\section*{Worst-pattern signal and collapse threshold in an open bitline array}

\subsection*{Statement}

An open array has one selected cell on every bitline. Let $C_0$ be the capacitance of one bitline, with its selected cell connected, to all nodes of fixed potential. Let $C_c$ be the capacitance between two adjacent bitlines. The victim cell injects charge $q>0$, and every other cell on the row injects a charge between $-q$ and $q$. The smallest victim signal occurs when all the others inject $-q$, and it equals
\begin{equation}
v_{\mathrm w}=\frac{q}{C_0}\left[\frac{2}{\sqrt{1+4C_c/C_0}}-1\right].
\label{eq:worst}
\end{equation}
It is positive for $C_c<C_c^{*}$, zero at $C_c=C_c^{*}$ and negative for $C_c>C_c^{*}$, where
\begin{equation}
C_c^{*}=\frac{3}{4}\,C_0 .
\label{eq:threshold}
\end{equation}
If the sense amplifier needs a signal of at least $v_{\mathrm m}$, with $0\le v_{\mathrm m}<q/C_0$, the worst pattern is read correctly when
\begin{equation}
C_c\le\frac{C_0}{4}\left[\frac{4}{(1+s)^2}-1\right],\qquad s=\frac{C_0v_{\mathrm m}}{q}.
\label{eq:margin}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The bitlines are identical, parallel and numbered by all integers $n$. The victim is $n=0$. Each bitline couples to its two nearest neighbours through $C_c>0$ and to no other bitline.
\item Before the wordline opens, every bitline floats at the precharge potential $V_P$. The storage electrode of the selected cell on bitline $n$ is at $V_{s,n}$.
\item After the wordline opens, each storage electrode and its bitline share one potential, $V_P+v_n$. The signal $v_n$ is taken at this equilibrium, before the sense amplifiers switch on.
\item No charge leaks, and the wordline and access transistors inject none. The cell plates and all other conductors coupled to the bitlines keep their potentials.
\item The reference bitline of the victim lies in another array section and stays at $V_P$. The differential signal is therefore $v_0$, and a positive value reads as a one.
\end{enumerate}

The capacitance of a bitline to fixed nodes without the cell is $C_B$, and the cell capacitance is $C_S$. Hence $C_0=C_B+C_S$. The two capacitances $C_c$ of a bitline are not part of $C_0$, because their far electrodes float.

\subsection*{Proof}

\paragraph{Step 1: charge balance.}
Consider the isolated node formed by bitline $n$ and its storage electrode. Before connection the coupling capacitors hold no charge, since all bitlines are at $V_P$. Upon connection, the charge on the capacitance $C_B$ changes by $C_Bv_n$. The charge on the cell capacitor changes by $C_S(V_P+v_n-V_{s,n})$. The coupling capacitors acquire $C_c(v_n-v_{n-1})+C_c(v_n-v_{n+1})$. The total change is zero, so
\begin{equation}
(C_0+2C_c)v_n-C_c(v_{n-1}+v_{n+1})=q_n,
\qquad q_n=C_S(V_{s,n}-V_P).
\label{eq:balance}
\end{equation}
This defines the injected charge $q_n$.

\paragraph{Step 2: response to one charge.}
Let $G_n$ be the bounded solution of (\ref{eq:balance}) for unit charge on bitline 0 and no charge elsewhere. For $n\ne0$ the right side is zero, and the trial form $G_n\propto r^n$ gives
\begin{equation}
r+\frac1r=2+\frac{C_0}{C_c}.
\label{eq:char}
\end{equation}
The two roots have product 1 and a sum greater than 2. They are therefore positive and distinct, and one of them lies between 0 and 1. Call that one $r$:
\begin{equation}
r=\frac{C_0+2C_c-\sqrt{C_0^2+4C_0C_c}}{2C_c}.
\label{eq:r}
\end{equation}
Here $(C_0+2C_c)^2-4C_c^2=C_0^2+4C_0C_c$ was used. Boundedness on both sides of bitline 0 requires
\begin{equation}
G_n=G_0\,r^{|n|}.
\label{eq:decay}
\end{equation}
The equation at $n=0$ then reads $(C_0+2C_c-2C_cr)G_0=1$. By (\ref{eq:r}) the bracket equals the square root, so
\begin{equation}
G_0=\frac{1}{\sqrt{C_0^2+4C_0C_c}}
=\frac{1}{C_0\sqrt{1+4C_c/C_0}}.
\label{eq:G0}
\end{equation}

\paragraph{Step 3: uniqueness and superposition.}
The difference of two bounded solutions of (\ref{eq:balance}) with the same charges satisfies the equation with zero right side. It has the form $Ar^n+Br^{-n}$ for all $n$. Boundedness as $n\to-\infty$ forces $A=0$, and boundedness as $n\to+\infty$ forces $B=0$. The bounded solution is thus unique. For bounded charges the sum
\begin{equation}
v_n=\sum_{m=-\infty}^{\infty}G_{n-m}\,q_m
\label{eq:super}
\end{equation}
converges absolutely, because $G_n$ decays geometrically. It is bounded and satisfies (\ref{eq:balance}) term by term, so it is that solution.

\paragraph{Step 4: the worst pattern.}
Set $q_0=q$ and $|q_m|\le q$ for $m\ne0$. Every $G_m$ is positive by (\ref{eq:decay}) and (\ref{eq:G0}). Therefore
\begin{equation}
v_0=G_0q+\sum_{m\ne0}G_mq_m\ \ge\ G_0q-q\sum_{m\ne0}G_m .
\label{eq:bound}
\end{equation}
Equality holds if and only if $q_m=-q$ for every $m\ne0$. This identifies the worst pattern.

\paragraph{Step 5: its signal.}
Write the worst pattern as a uniform charge $-q$ on every bitline plus an extra charge $2q$ on the victim. Under the uniform charge, the equal potentials $v_n=-q/C_0$ satisfy (\ref{eq:balance}), since the coupling terms cancel. By uniqueness they are the response. The extra charge adds $2qG_0$ at the victim. Hence
\begin{equation}
v_{\mathrm w}=2qG_0-\frac{q}{C_0},
\label{eq:twoterms}
\end{equation}
and inserting (\ref{eq:G0}) gives (\ref{eq:worst}).

\paragraph{Step 6: the thresholds.}
The bracket in (\ref{eq:worst}) decreases strictly as $C_c$ grows. It vanishes when $\sqrt{1+4C_c/C_0}=2$, that is, when $4C_c/C_0=3$. This proves (\ref{eq:threshold}) and the stated signs. The requirement $v_{\mathrm w}\ge v_{\mathrm m}$ is equivalent to
\begin{equation}
\sqrt{1+\frac{4C_c}{C_0}}\le\frac{2}{1+s}.
\label{eq:rootmargin}
\end{equation}
Both sides are positive, so squaring preserves the inequality, and solving for $C_c$ gives (\ref{eq:margin}). For $s=0$ the bound returns to $C_c^{*}$. $\blacksquare$

\subsection*{Consequences}

\paragraph{Own signal and disturbance.}
Equation (\ref{eq:twoterms}) can be separated by source:
\begin{equation}
v_{\mathrm w}=qG_0-\left(\frac{q}{C_0}-qG_0\right).
\label{eq:split}
\end{equation}
The first term is the victim's response to its own charge. The bracket is the total disturbance from all other bitlines. At collapse the two are equal, and $G_0=1/(2C_0)$. Equation (\ref{eq:char}) with $C_0/C_c=4/3$ then gives $r=1/3$, so the response to a single charge falls by a factor of 3 from one bitline to the next.

\paragraph{Share of the nearest neighbours.}
The two nearest bitlines contribute $2qG_0r$ to the disturbance, while all of them together contribute $2qG_0(r+r^2+\cdots)=2qG_0r/(1-r)$. The share of the nearest pair is therefore $1-r$. At collapse it is 2/3, and the more distant bitlines supply the remaining 1/3.

\paragraph{The complementary pattern.}
Equation (\ref{eq:balance}) is linear. Reversing all charges reverses all signals, so a lone zero among ones has signal $-v_{\mathrm w}$ and the same collapse threshold.

\subsection*{Numerical illustration: a lone one among zeros}

Take a model open array with cells of area $6F^2$, where $F$ is the feature size. The layout enters the calculation through the capacitances. A stored one is at 1.1 V, a stored zero is at 0 V, and the precharge potential is halfway between, at 0.550 V. The assumed capacitances are $C_S=$ 10 fF, $C_B=$ 20 fF and $C_c=$ 3 fF. The assumed signal requirement is $v_{\mathrm m}=$ 50 mV.

The lone one injects
\begin{equation}
q=C_S(V_{s,0}-V_P),
\label{eq:q}
\end{equation}
which is 5.50 fC, and each zero injects the opposite charge. The capacitance to fixed nodes is $C_0=C_B+C_S=$ 30 fF, so $C_c/C_0=$ 0.100.

Without coupling the signal would be $q/C_0=$ 183 mV. With coupling, the victim's response to its own charge is $qG_0=$ 155 mV, and the zeros subtract 28.4 mV. The worst-pattern signal is
\begin{equation}
v_{\mathrm w}=qG_0-\left(\frac{q}{C_0}-qG_0\right),
\label{eq:number}
\end{equation}
or 127 mV. Equation (\ref{eq:r}) gives $r=$ 0.0839, so the nearest pair supplies 91.6 percent of the disturbance.

The signal of this model array would collapse at $C_c^{*}=$ 22.5 fF. The requirement of 50 mV lowers the permitted coupling to 11.0 fF by (\ref{eq:margin}). The assumed coupling lies below both limits, so the lone one is read correctly.

The worst-pattern signal falls steadily as the coupling grows, meets the required 50 mV at $C_c=$ 11.0 fF, and reaches zero at 22.5 fF, where the victim's own response and the disturbance cross. The figure plots these three quantities against $C_c$ for the lone one among zeros, with $C_S=$ 10 fF, $C_B=$ 20 fF, a stored one at 1.1 V and $V_P=$ 0.550 V held fixed.

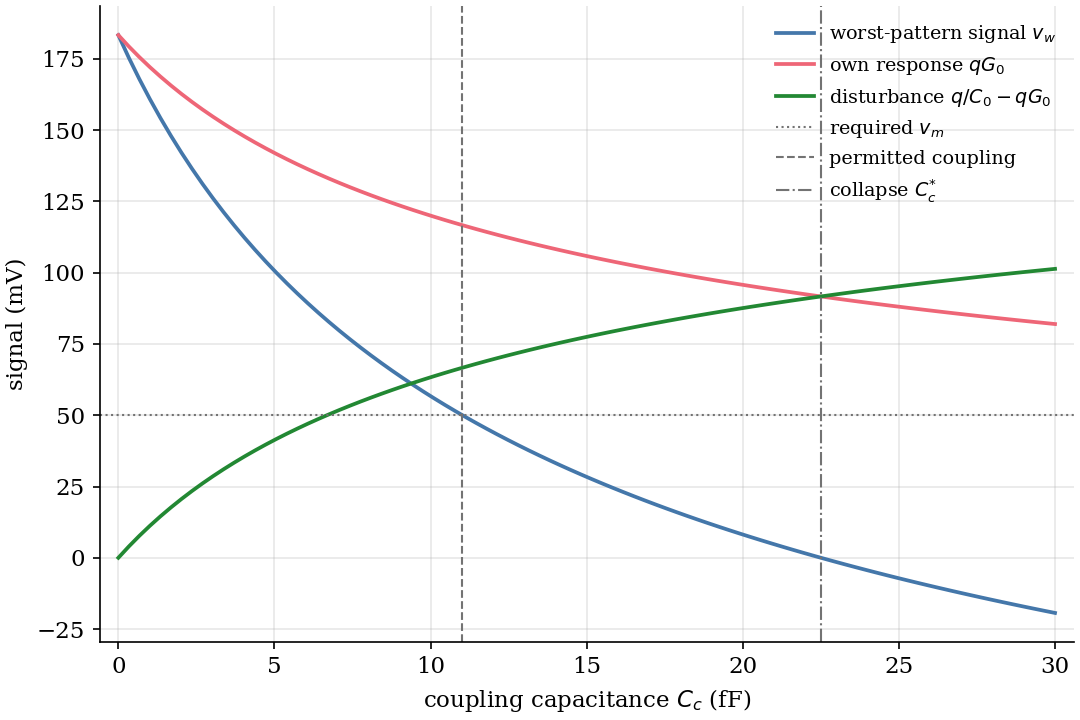

